\section*{Mode space for a monolayer MoS$_2$ transistor: limits and scaling}

\subsection*{1. Reduction}

Model: a slab $0<z<t$ with hard walls, transport along $x$, potential $V(x,z)$ independent of the width coordinate $y$, constant masses $m_x,m_y,m_z$, one spin-degenerate valley. Here $e>0$. The energy $E$ excludes $\hbar^2k_y^2/2m_y$.

At each $x$ take real orthonormal modes,
\begin{equation}
\Big[-\frac{\hbar^2}{2m_z}\partial_z^2+V(x,z)\Big]\chi_n(z;x)=E_n(x)\,\chi_n(z;x).
\end{equation}
Insert $\psi=\sum_n\phi_n(x)\chi_n(z;x)$ and project on $\chi_m$:
\begin{equation}
-\frac{\hbar^2}{2m_x}\Big[\phi_m''+\sum_n(2a_{mn}\phi_n'+b_{mn}\phi_n)\Big]+E_m\phi_m=E\phi_m,
\end{equation}
with $a_{mn}=\langle m|\partial_x n\rangle$ and $b_{mn}=\langle m|\partial_x^2 n\rangle$.

Differentiating $\langle m|n\rangle=\delta_{mn}$ gives $a_{mn}=-a_{nm}$. Differentiating $a_{mn}$ and inserting the complete set gives $b=a'+a^2$, so the bracket is $(\partial_x+a)^2\phi$. Differentiating the mode equation gives
\begin{equation}
a_{mn}=\frac{\langle m|\partial_xV|n\rangle}{E_n-E_m},\qquad m\neq n.
\end{equation}

Without coupling, each mode has its own transmission $T_m(E)$. The sum over $k_y$ is
\begin{equation}
\int\frac{dk_y}{2\pi}\,f=\sqrt{\frac{m_yk_BT}{2\pi\hbar^2}}\;F_{-1/2}\Big(\frac{\mu-E}{k_BT}\Big),
\end{equation}
where $F_j$ carries the prefactor $1/\Gamma(j+1)$. Hence, per valley,
\begin{equation}
\frac IW=\frac{2e}{h}\sqrt{\frac{m_yk_BT}{2\pi\hbar^2}}\sum_m\int T_m\,\big[F_{-1/2}^{S}-F_{-1/2}^{D}\big]\,dE .
\end{equation}
$I$ is positive for net electron flow from source to drain, and $\mu_D=\mu_S-eV_D$.

\subsection*{2. Dimensional analysis}

$I/(eW)$ is an inverse length times an inverse time. From $\hbar,m_y,k_BT$ the one such product of powers is $m_y^{1/2}(k_BT)^{3/2}/\hbar^2$. Define
\begin{equation}
J_0=\frac{2e}{h}\sqrt{\frac{m_yk_BT}{2\pi\hbar^2}}\;k_BT\propto T^{3/2}.
\end{equation}
Let $E_b$ be the top of $E_1(x)$ and $\Delta=E_2-E_1$. The groups studied below are
\begin{equation}
\eta=\frac{\mu_S-E_b}{k_BT},\quad v=\frac{eV_D}{k_BT},\quad \frac{\Delta}{k_BT},\quad \gamma=\frac{\hbar^2a_{12}^2}{2m_x\Delta},\quad s=\frac{\hbar\omega}{2\pi k_BT},
\end{equation}
with $\omega$ set by the barrier curvature, $E_1=E_b-\tfrac12m_x\omega^2x^2$.

\subsection*{3. Coupling $\gamma$}

Keep two modes, with $a_{12}$ and $\Delta$ constant along $x$. For $\phi\propto e^{ikx}$ and $K=\hbar^2k^2/2m_x$ the lower branch is
\begin{equation}
E-E_1=K+\gamma\Delta+\tfrac12\Delta-\sqrt{\tfrac14\Delta^2+4\gamma\Delta K}.
\end{equation}

\textbf{Small $\gamma$.} Expanding in $K$ gives $E-E_1\simeq\gamma\Delta+(1-4\gamma)K$: the edge rises and the mass grows.

\textbf{Crossover.} The curvature at $k=0$ vanishes at $\gamma=1/4$.

\textbf{Large $\gamma$.} The minimum moves to $K=\gamma\Delta-\Delta/16\gamma$, where
\begin{equation}
E_{\min}-E_1=\frac{\Delta}{2}-\frac{\Delta}{16\gamma}.
\end{equation}
The edge tends to the midpoint of the two uncoupled edges.

\textbf{Thickness law.} Let $V=U(x)+e\mathcal F(x)(z-t/2)$ and evaluate where $\mathcal F=0$. Then $\Delta=3\pi^2\hbar^2/2m_zt^2$ and $\langle1|z|2\rangle=-16t/9\pi^2$, so
\begin{equation}
|a_{12}|=\frac{32\,m_z e|\mathcal F'|t^3}{27\pi^4\hbar^2},\qquad
\gamma=\frac14\Big(\frac{t}{t_c}\Big)^8,\qquad
t_c^8=\frac{3^7\pi^{10}m_x\hbar^4}{2^{12}m_z^3(e\mathcal F')^2}.
\end{equation}

\subsection*{4. Number of modes}

Take flat-field modes, Boltzmann statistics and a step $T_m=\Theta(E-E_{b,m})$, with barriers offset by the mode spacings. The current is the one-mode current times
\begin{equation}
N=\sum_{n\ge1}e^{-\beta(n^2-1)},\qquad \beta=\frac{\Delta}{3k_BT}.
\end{equation}

\textbf{Thin slab,} $\beta\gg1$: $N\simeq1+e^{-\Delta/k_BT}$.

\textbf{Thick slab,} $\beta\ll1$: Poisson summation gives $N\simeq\tfrac12\sqrt{\pi/\beta}-\tfrac12$, so $N\propto t$ at leading order.

\textbf{Crossover,} $\Delta=k_BT$: $t_T=\sqrt{3\pi^2\hbar^2/2m_zk_BT}$.

\subsection*{5. Filling $\eta$ and bias $v$}

For one mode and a step barrier, $dF_{1/2}/d\eta=F_{-1/2}$ gives
\begin{equation}
\frac IW=J_0\,[F_{1/2}(\eta)-F_{1/2}(\eta-v)].
\end{equation}

\textbf{Filling.} The series in $e^\eta$ and the Sommerfeld expansion give
\begin{equation}
F_{1/2}\simeq\begin{cases}e^{\eta}\,(1-2^{-3/2}e^{\eta}), & \eta\ll-1,\\[2pt]
\dfrac{4\eta^{3/2}}{3\sqrt\pi}\Big(1+\dfrac{\pi^2}{8\eta^2}\Big), & \eta\gg1.\end{cases}
\end{equation}
Each correction equals its leading term in size at $\eta=\tfrac32\ln2=$ 1.04 and $\eta=\pi/\sqrt8=$ 1.11, which marks the crossover. In the degenerate limit the saturated current loses its temperature dependence:
\begin{equation}
\frac IW\to\frac{4e\sqrt{2m_y}}{3\pi\hbar h}(\mu_S-E_b)^{3/2}.
\end{equation}

\textbf{Bias.} For $v\ll1$ the bracket is $vF_{-1/2}(\eta)-\tfrac12v^2F_{-1/2}'(\eta)$. For $v-\eta\gg1$ it is $F_{1/2}(\eta)-e^{\eta-v}$. The linear and saturated leading terms meet at
\begin{equation}
V^*=\frac{k_BT}{e}\,\frac{F_{1/2}(\eta)}{F_{-1/2}(\eta)}\to
\begin{cases}k_BT/e,&\eta\to-\infty,\\ 2(\mu_S-E_b)/3e,&\eta\to\infty.\end{cases}
\end{equation}

\subsection*{6. Barrier length}

Let the parabola have full width $L$ at depth $U_b$, and let the source band edge lie at $E_b-U_b$. Then $\omega=(2/L)\sqrt{2U_b/m_x}$ and
\begin{equation}
s=\frac{L_c}{L},\qquad L_c=\frac{\hbar}{\pi k_BT}\sqrt{\frac{2U_b}{m_x}}.
\end{equation}
Use $T_1=[1+e^{-2\pi(E-E_b)/\hbar\omega}]^{-1}$ down to the source edge, and Boltzmann statistics at all these energies. Relative to the step barrier the current is multiplied by
\begin{equation}
R=s\int_{-A}^{\infty}\frac{e^{-su}}{1+e^{-u}}\,du,\qquad A=\frac{U_b}{s\,k_BT}.
\end{equation}

\textbf{Long barrier,} $s<1$ and $(1-s)A\gg1$:
\begin{equation}
R\simeq\frac{\pi s}{\sin\pi s}=1+\frac{\pi^2}{6}\frac{L_c^2}{L^2}+\dots
\end{equation}

\textbf{Short barrier,} $1<s<2$ and $(2-s)A\gg1$: write the integrand as $e^{-(s-1)u}-e^{-(s-1)u}/(1+e^{-u})$. Then
\begin{equation}
R\simeq s\Big[\frac{e^{(s-1)A}}{s-1}+\frac{\pi}{\sin\pi s}\Big].
\end{equation}
For $(s-1)A\gg1$ the first term dominates and comes from the source edge; the second is the leading correction. Far below the barrier top the integrand of $R$ is $e^{(1-s)u}$: toward the source edge it falls for $L>L_c$ and grows for $L<L_c$.

\subsection*{7. Numbers}

The temperature is 300 K. The model slab has $t=c/2$ with the bulk 2H value $c=$ 12.294 \AA{} (300 K, compiled in arXiv:1605.07067). Assumed parameters: $m_x=m_y=m_z=$ 0.5 $m_e$; $\mathcal F'=$ 0.1 V/nm$^2$ where $\mathcal F=0$; $U_b=$ 0.3 eV. The on state uses a step barrier with assumed $\mu_S-E_b=$ 0.1 eV and $V_D=$ 0.5 V. The off state uses the Boltzmann limit and assumed lengths of 10 and 2.5 nm. All results are the model's.

\begin{center}
\begin{tabular}{ll}
\hline
slab thickness $t$ & 0.615 nm\\
mode spacing $\Delta$ & 5.97 eV\\
$\Delta/k_BT$ & 231\\
coupling $\gamma$ & 4.39 × 10⁻⁸\\
coupling crossover $t_c$ & 4.30 nm\\
thermal crossover $t_T$ & 9.34 nm\\
current scale $J_0$ & 329 A/m\\
on-state filling $\eta$ & 3.87\\
on current per valley $I/W$ & 2050 A/m\\
on-state bias crossover $V^*$ & 0.0750 V\\
length crossover $L_c$ & 3.72 nm\\
$R$ at $L=$ 10 nm & 1.27\\
$R$ at $L=$ 2.5 nm & 133\\
\hline
\end{tabular}
\end{center}

The slab is thinner than both $t_c$ and $t_T$, so one uncoupled mode carries the model current. The on state lies above both filling marks and beyond $V^*$: it is on the degenerate, saturated side. The two off-state lengths lie on opposite sides of $L_c$.

How strongly does shortening the barrier through $L_c$ raise the off current? The plot shows the full integral $R$ against $L$, with $U_b=$ 0.3 eV, $m_x=$ 0.5 $m_e$ and $T=$ 300 K held fixed. Toward long barriers $R$ approaches the step value 1; toward short ones it rises smoothly, reaching 11.6 at $L_c$, and keeps growing steeply below it.

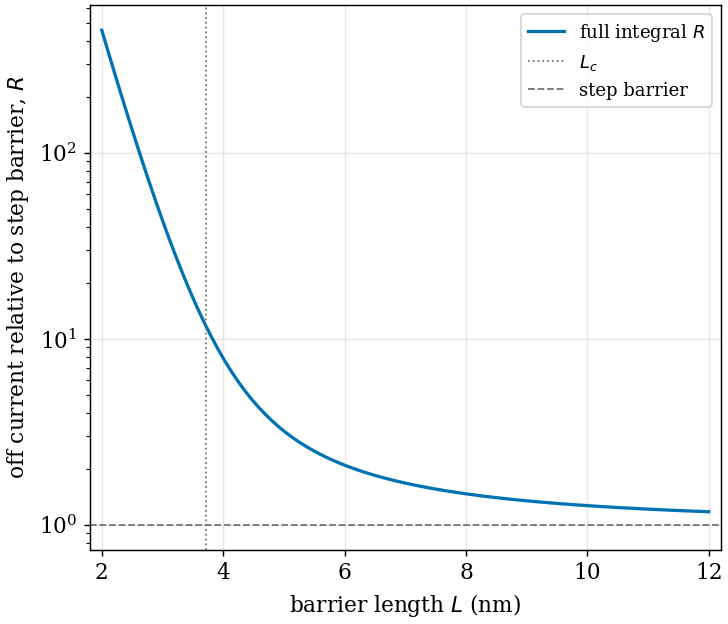

